Dear colleague,

Ozone that dissolves at the top of a liquid film has two fates: it decomposes in the liquid, or it reaches the resist and reacts there. In steady state the split between them follows from a model with two sites and one unknown concentration. Its parameters can be chosen so that its flux to the resist equals the flux of the full diffusion equation. Below I build this model, solve it for your 10 µm spun film at 80 °C, and compare it with the general formula.

1. Premises and conventions

The depth x runs from the gas surface, x = 0, to the resist, x = δ. A flux is positive when it points toward the resist. C(x) is the amount of dissolved ozone per volume of liquid, and J is the amount that reacts per area of resist and time.

I use these premises:

(a) The film has constant thickness, the liquid velocity has no component normal to the wafer, and C depends on x alone. The spinning motion then carries no ozone across the film, and transport along x is diffusion with a constant coefficient D.

(b) Ozone decomposes everywhere in the liquid at the rate kC, with constant k > 0.

(c) The gas keeps the top of the liquid at the concentration C_s.

(d) The resist surface stays at x = δ and consumes ozone at the rate k_s C(δ), with constant k_s > 0, which has the dimension of a velocity.

(e) The state is steady.

Fick's law gives the local flux −D C′(x), and the balance of a thin slice gives

D C″ = k C, with C(0) = C_s and −D C′(δ) = k_s C(δ).

Three combinations of D, k and δ shorten what follows:

κ = √(k/D), an inverse length;
φ = κδ = δ√(k/D), a pure number;
q = √(kD), a velocity.

They are linked by Dκ = q and k/κ = q.

2. From the film to two sites

The equation D C″ = k C is linear and of second order, so two independent functions span all its solutions. I choose the two that belong to the faces of the film:

u_S(x) = sinh[κ(δ − x)]/sinh φ,
u_W(x) = sinh(κx)/sinh φ.

The first equals 1 at the gas surface and 0 at the resist. The second equals 0 at the gas surface and 1 at the resist. If C_w denotes the still unknown concentration at the resist, the profile is therefore

C(x) = C_s u_S(x) + C_w u_W(x).

The two coefficients are the concentrations at two sites, S at the surface and W at the wall. No approximation has entered, because the two functions span the whole solution space.

Now I need the flux that arrives at the wall. Differentiating at x = δ gives u_S′(δ) = −κ/sinh φ and u_W′(δ) = κ coth φ, so

−D C′(δ) = q C_s/sinh φ − q C_w coth φ.

The identity coth φ − 1/sinh φ = tanh(φ/2) lets me sort this into an exchange between the sites and a loss at W:

−D C′(δ) = g (C_s − C_w) − ℓ C_w,

g = q/sinh φ,
ℓ = q tanh(φ/2).

Here g is the strength of the link between the two sites, and ℓ is the strength of a leak at a site. Both are velocities, as k_s is.

The leak has a direct meaning. The total decomposition caused by the wall part of the profile is

k C_w ∫₀^δ u_W dx = k C_w (cosh φ − 1)/(κ sinh φ) = q tanh(φ/2) C_w = ℓ C_w.

Reflection of the film about its middle turns u_W into u_S, so the surface part causes the decomposition ℓ C_s. The film as a whole decomposes ozone at the rate ℓ(C_s + C_w) per area. The two leaks thus account for all the ozone lost in the liquid.

3. Solution of the two-site model

The complete model is site S, held at C_s, site W, a link g between them, a leak ℓ at each, and the resist reaction k_s at W. Since C_s is prescribed, the balance at W is the one equation to solve:

g (C_s − C_w) = (ℓ + k_s) C_w.

Hence

C_w = g C_s/(g + ℓ + k_s),

J = k_s C_w = k_s g C_s/(g + ℓ + k_s).

The leak at S does not appear in J. It adds to the ozone that the gas must supply, which is

J₀ = g (C_s − C_w) + ℓ C_s.

Subtracting the balance at W from this expression gives J₀ − J = ℓ(C_s + C_w), the total decomposition found above.

4. Numbers for the film

The temperature enters through the gas. I take the gas as ideal, with an ozone partial pressure p = 10⁴ Pa as a given condition, and I describe its equilibrium with the liquid by C_s = L p/(RT). The ratio L of the concentration in the liquid to that in the gas is assumed to be 0.1. At 80 °C this gives C_s = 0.341 mol/m³.

The other parameters are assumed values for a model film at this temperature:

D = 5 × 10⁻⁹ m²/s,
k = 100 s⁻¹,
k_s = 1 mm/s.

All fluxes below are results of this model film. The intermediate quantities are

φ = 1.41,
q = 0.707 mm/s,
g = 0.365 mm/s,
ℓ = 0.431 mm/s.

The wall concentration follows from three velocities:

C_w/C_s = g/(g + ℓ + k_s) = 0.203.

The flux to the resist is

J = 6.93 × 10⁻⁵ mol/(m² s).

The gas supplies J₀ = 2.46 × 10⁻⁴ mol/(m² s), and the liquid decomposes 1.76 × 10⁻⁴ mol/(m² s). The fraction of the dissolved ozone that reacts at the resist is J/J₀ = 0.282.

5. The general statement, derived from the wall

For the comparison I solve the diffusion problem again, this time without the two sites. Starting at the resist, I write

C(x) = C_w {cosh[κ(δ − x)] + (k_s/q) sinh[κ(δ − x)]}.

This function solves D C″ = k C. At x = δ it equals C_w, and its flux there is Dκ (k_s/q) C_w = k_s C_w, as premise (d) demands. The remaining condition C(0) = C_s fixes C_w. Because k_s/q = (k_s δ/D)/φ, the flux J = k_s C_w becomes

J = k_s C_s/[cosh φ + (k_s δ/D) sinh φ/φ].

This is the general statement under premises (a) to (e).

To compare, divide the numerator and denominator of the two-site result by g. The definitions give (g + ℓ)/g = cosh φ and k_s/g = (k_s δ/D) sinh φ/φ. The two-site flux turns into the general flux term by term: cosh φ comes from the link and the wall leak, and the second term comes from the competition between the resist reaction and the link. For the film above, the general formula gives 6.93 × 10⁻⁵ mol/(m² s), equal to the two-site value.

Two limits show what each part of the model does.

Instantly reacting wall. For k_s → ∞ the wall concentration goes to zero, the wall leak carries nothing, and

J → g C_s = C_s √(kD)/sinh φ.

The link alone sets this flux. For the model film it is 1.24 × 10⁻⁴ mol/(m² s). A more reactive resist surface cannot raise J beyond this value, since J = g C_s/[1 + (g + ℓ)/k_s] grows with k_s toward g C_s.

Stable ozone. For k → 0 both cosh φ and sinh φ/φ go to 1, and

J → k_s C_s/(1 + k_s δ/D).

With the other parameters unchanged, this is 1.14 × 10⁻⁴ mol/(m² s). Decomposition thus reduces the flux of the model film to 0.610 of its value for stable ozone.

6. Why the link and leak need their hyperbolic form

A quicker construction would give the link the plain diffusion velocity D/δ and assign half of the film's decomposition to each site, so that each leak is kδ/2. The balance at W then yields

J₁ = k_s C_s/(1 + φ²/2 + k_s δ/D).

Compare this with the series cosh φ = 1 + φ²/2 + φ⁴/24 + … and sinh φ/φ = 1 + φ²/6 + …. The plain model keeps the first two terms of one series and the first term of the other. All omitted terms are positive, so J₁ exceeds J for every φ > 0.

The correct strengths differ from the plain ones by the factors

g/(D/δ) = φ/sinh φ = 0.731,
ℓ/(kδ/2) = 2 tanh(φ/2)/φ = 0.861,

where the numbers belong to the model film. Both factors go to 1 for φ → 0.

The plain construction can also be repaired by adding sites. Divide the film into N equal steps of length a = δ/N, with links D/a, a leak ka at each interior site and a leak ka/2 at the wall. An interior site j obeys

C_{j−1} + C_{j+1} = (2 + ka²/D) C_j.

Define θ by cosh θ = 1 + φ²/(2N²), which is the same as θ = 2 arsinh[φ/(2N)]. With m = N − j steps counted from the wall, the solution is

C = C_w {cosh(mθ) + [k_s a/(D sinh θ)] sinh(mθ)}.

The wall balance reads C_{N−1} = (1 + ka²/(2D) + k_s a/D) C_N. The solution meets it, because at m = 1 it gives cosh θ + k_s a/D times C_w. Setting m = N then gives

J_N = k_s C_s/[cosh(Nθ) + (k_s δ/D) sinh(Nθ)/(N sinh θ)].

For N = 1 this is J₁. For N → ∞ both Nθ and N sinh θ go to φ, and J_N goes to the general flux. The model film gives

N = 1: J_N/J = 1.229
N = 2: J_N/J = 1.063
N = 4: J_N/J = 1.016
N = 16: J_N/J = 1.0010
two sites with g and ℓ: 1

The plain chain reaches the flux as a limit, while the two sites with hyperbolic strengths have it from the start.

7. What changes with film thickness

In the denominator of the general formula, cosh φ and (k_s/q) sinh φ both grow with δ. The flux therefore falls when the film becomes thicker. The fraction delivered to the resist follows from the gas supply,

J₀ = q C_s [sinh φ + (k_s/q) cosh φ]/[cosh φ + (k_s/q) sinh φ],

J/J₀ = 1/[cosh φ + (q/k_s) sinh φ].

This fraction also falls with thickness, and it stays below 1/cosh φ for any finite k_s. With all parameters except δ unchanged, the model gives

δ = 5 µm: φ = 0.707, J = 1.45 × 10⁻⁴ mol/(m² s), J/J₀ = 0.555
δ = 10 µm: φ = 1.41, J = 6.93 × 10⁻⁵ mol/(m² s), J/J₀ = 0.282
δ = 20 µm: φ = 2.83, J = 1.67 × 10⁻⁵ mol/(m² s), J/J₀ = 0.0692

Between the last two lines the thickness doubles and the flux drops by a factor of 4.15. For stable ozone the factor would be (1 + 2k_sδ/D)/(1 + k_sδ/D), with δ the smaller thickness, and this is below 2. The larger drop is the mark of decomposition.

Decomposing ozone loses flux to the resist much faster with growing film thickness than stable ozone does. The plot shows J against δ for k = 100 s⁻¹ and for k → 0, with D = 5 × 10⁻⁹ m²/s, k_s = 1 mm/s and C_s = 0.341 mol/m³ held fixed. The two curves nearly coincide for the thinnest films and separate steadily as δ grows.

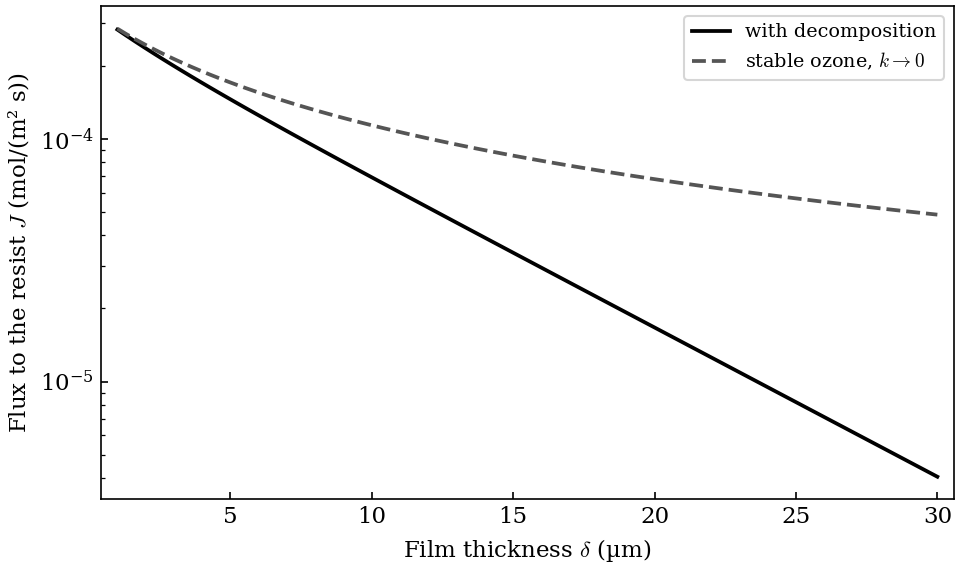

For φ → ∞, cosh φ and sinh φ both approach exp(φ)/2, so that

J exp(φ) → 2 k_s C_s/(1 + k_s/q).

In this limit each additional thickness 1/κ, here 7.07 µm, divides the flux by e.

8. A way to obtain D and k from fluxes

The reciprocal of the general formula is a straight line in 1/k_s:

1/J = (cosh φ/C_s)(1/k_s) + sinh φ/(q C_s).

Suppose that you have two resist surfaces with known, different k_s under the same film, and that C_s and δ are known. Two steady fluxes then determine the slope A and the intercept B of this line. They yield

φ = arcosh(C_s A),
q = sinh φ/(C_s B),
D = qδ/φ,
k = qφ/δ.

The last two lines follow from q = √(kD) and φ = δ√(k/D).

As a worked case, let the second surface have an assumed k_s of 4 mm/s. The model flux to it is 1.04 × 10⁻⁴ mol/(m² s). Together with the flux from section 4, this gives C_s A = 2.18 and 1/(C_s B) = 0.365 mm/s. The second number is g, the link of the two-site model. The formulas then return D = 5.00 × 10⁻⁹ m²/s and k = 100 s⁻¹, the values put in at the start.

The slope and the intercept thus have a reading in the two-site picture. The intercept measures the link by itself. The slope measures (g + ℓ)/g, and its excess over 1/C_s is due to the leak at the wall. For stable ozone ℓ vanishes, C_s A equals 1, and the intercept becomes δ/(D C_s), the diffusion resistance δ/D of the film divided by C_s.